\section{Response of the backaction limit to a changed parameter}

\textbf{Question.} A silicon optomechanical crystal has a mechanical frequency $\Omega/2\pi=$ 5 GHz and an optical linewidth (full width at half maximum) $\kappa/2\pi=$ 500 MHz, where $\kappa$ is the full energy decay rate. A laser at detuning $\Delta=\omega_{\mathrm{laser}}-\omega_{\mathrm{cav}}=-\Omega$ cools the mechanical mode. How does the phonon number set by optical backaction respond when one of the following is changed?
\begin{enumerate}
\item[(a)] The optical linewidth doubles.
\item[(b)] The mechanical frequency doubles, and the laser is retuned to the new $-\Omega$.
\item[(c)] The laser power doubles at fixed $\Delta$.
\item[(d)] The laser moves by $\kappa/2$ towards the cavity resonance.
\item[(e)] The laser moves by $\kappa/2$ away from it.
\end{enumerate}

\textbf{Result used.} The linearised interaction is $\hbar g(a+a^\dagger)(b+b^\dagger)$, with $a$ the optical and $b$ the mechanical fluctuation. The premises are weak coupling ($g\ll\kappa$ and cooling rate $\ll\Omega$), vacuum optical input noise, and no heating from the mechanical bath. The cavity correlation $\langle a(t)a^\dagger(0)\rangle=e^{i\Delta t-\kappa|t|/2}$ has a Lorentzian spectrum, which gives the rates of phonon removal ($A_-$, anti-Stokes) and creation ($A_+$, Stokes):
\begin{equation}
A_\mp=\frac{g^2\kappa}{(\Delta\pm\Omega)^2+\kappa^2/4}.
\end{equation}
The steady state of $\dot n=-A_-n+A_+(n+1)$ is, for $\Delta<0$,
\begin{equation}
n=\frac{A_+}{A_--A_+}=\frac{(\Delta+\Omega)^2+\kappa^2/4}{-4\Delta\Omega}.
\label{eq:general}
\end{equation}
At $\Delta=-\Omega$ this becomes
\begin{equation}
n_{\min}=\left(\frac{\kappa}{4\Omega}\right)^2 .
\label{eq:nmin}
\end{equation}
Thus $n_{\min}\ll1$ requires $\kappa\ll4\Omega$, which means resolved sidebands. Here $n_{\min}=$ 0.000625.

\textbf{Reasoning.} Since $n_{\min}\ll1$, $n$ follows the ratio $A_+/A_-$. The anti-Stokes line is resonant, so $A_-\propto g^2/\kappa$. The Stokes line lies $2\Omega$ from resonance, in the Lorentzian tail, so $A_+\propto g^2\kappa/\Omega^2$.

(a) $A_-/g^2$ halves and $A_+/g^2$ doubles, so $n$ rises fourfold.

(b) $A_-$ keeps its ratio to $g^2$, while $A_+/g^2$ falls to a quarter. So does $n$, even if $g$ changes with $\Omega$.

(c) Both rates scale with $g^2$, hence with power. Cooling is faster, but $n$ stays the same.

(d), (e) At half a linewidth from resonance, $A_-/g^2$ halves. The Stokes distance $2\Omega$ changes by the fraction $\kappa/4\Omega$, so $A_+/g^2$ changes by about $\kappa/2\Omega$, upwards in (d) and downwards in (e). The predicted factors are $2(1\pm\kappa/2\Omega)$, or 2.100 and 1.900. Both shifts raise $n$.

\textbf{Calculation.} Equation~(\ref{eq:nmin}) gives (a) and (b), and $g$ cancels in (c). For (d) and (e), inserting $\Delta=-\Omega\pm\kappa/2$ in Eq.~(\ref{eq:general}) gives
\begin{equation}
\frac{n}{n_{\min}}=\frac{2}{1\mp\kappa/(2\Omega)},
\end{equation}
with the upper sign for (d).

\begin{center}
\begin{tabular}{llll}
\hline
Change & Effect & New $n$ & Factor \\
\hline
(a) $\kappa$ doubled & up & 0.002500 & 4 \\
(b) $\Omega$ doubled & down & 0.000156 & 1/4 \\
(c) power doubled & none & 0.000625 & 1 \\
(d) towards cavity & up & 0.001316 & 2.105 \\
(e) away from cavity & up & 0.001190 & 1.905 \\
\hline
\end{tabular}
\end{center}

The signs agree with the reasoning in all five cases. In (d) and (e) the estimate differs from the calculated factor by the relative amount $(\kappa/2\Omega)^2$.

All three curves have their minimum close to $\Delta=-\Omega$, so a shift of the original laser detuning to either vertical line, (d) or (e), raises $n$. The curves show Eq.~(\ref{eq:general}) for the original $\Omega/2\pi=$ 5 GHz and $\kappa/2\pi=$ 500 MHz, and with either $\kappa$ or $\Omega$ doubled while the other is held fixed. The detuning is divided by each curve's own $\Omega$, so changes (a) and (b) are read at $\Delta/\Omega=-1$, as steps up and down from the original curve.

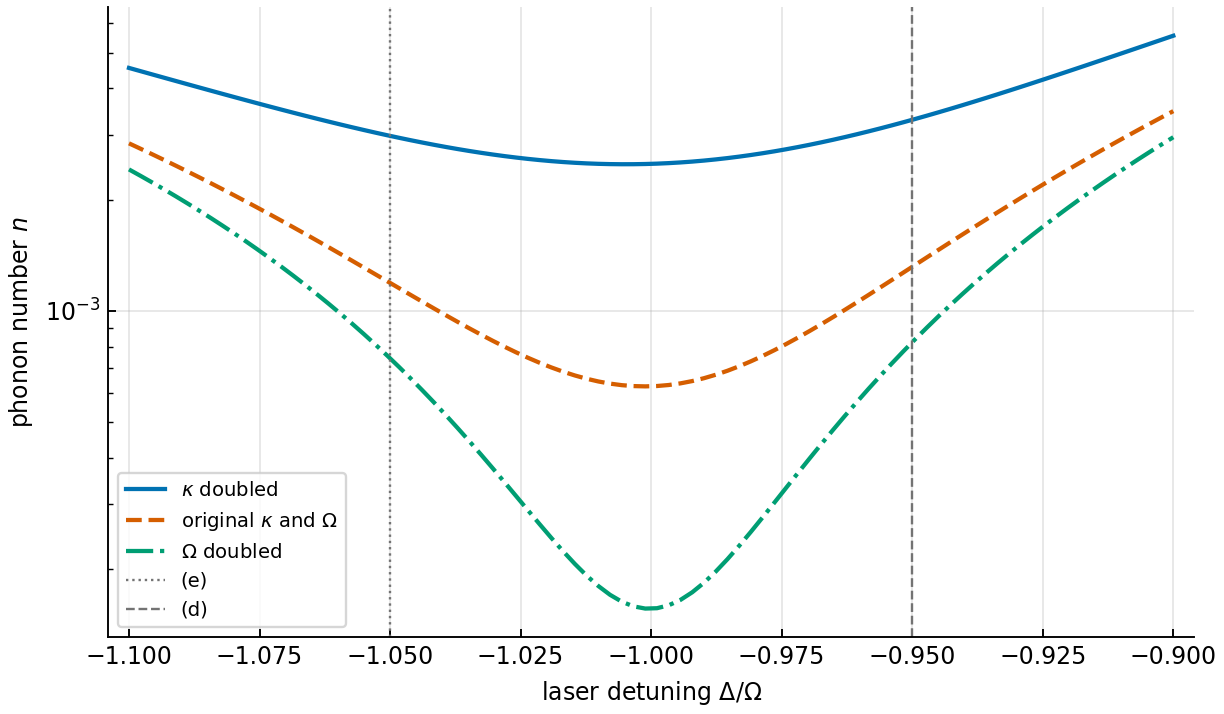

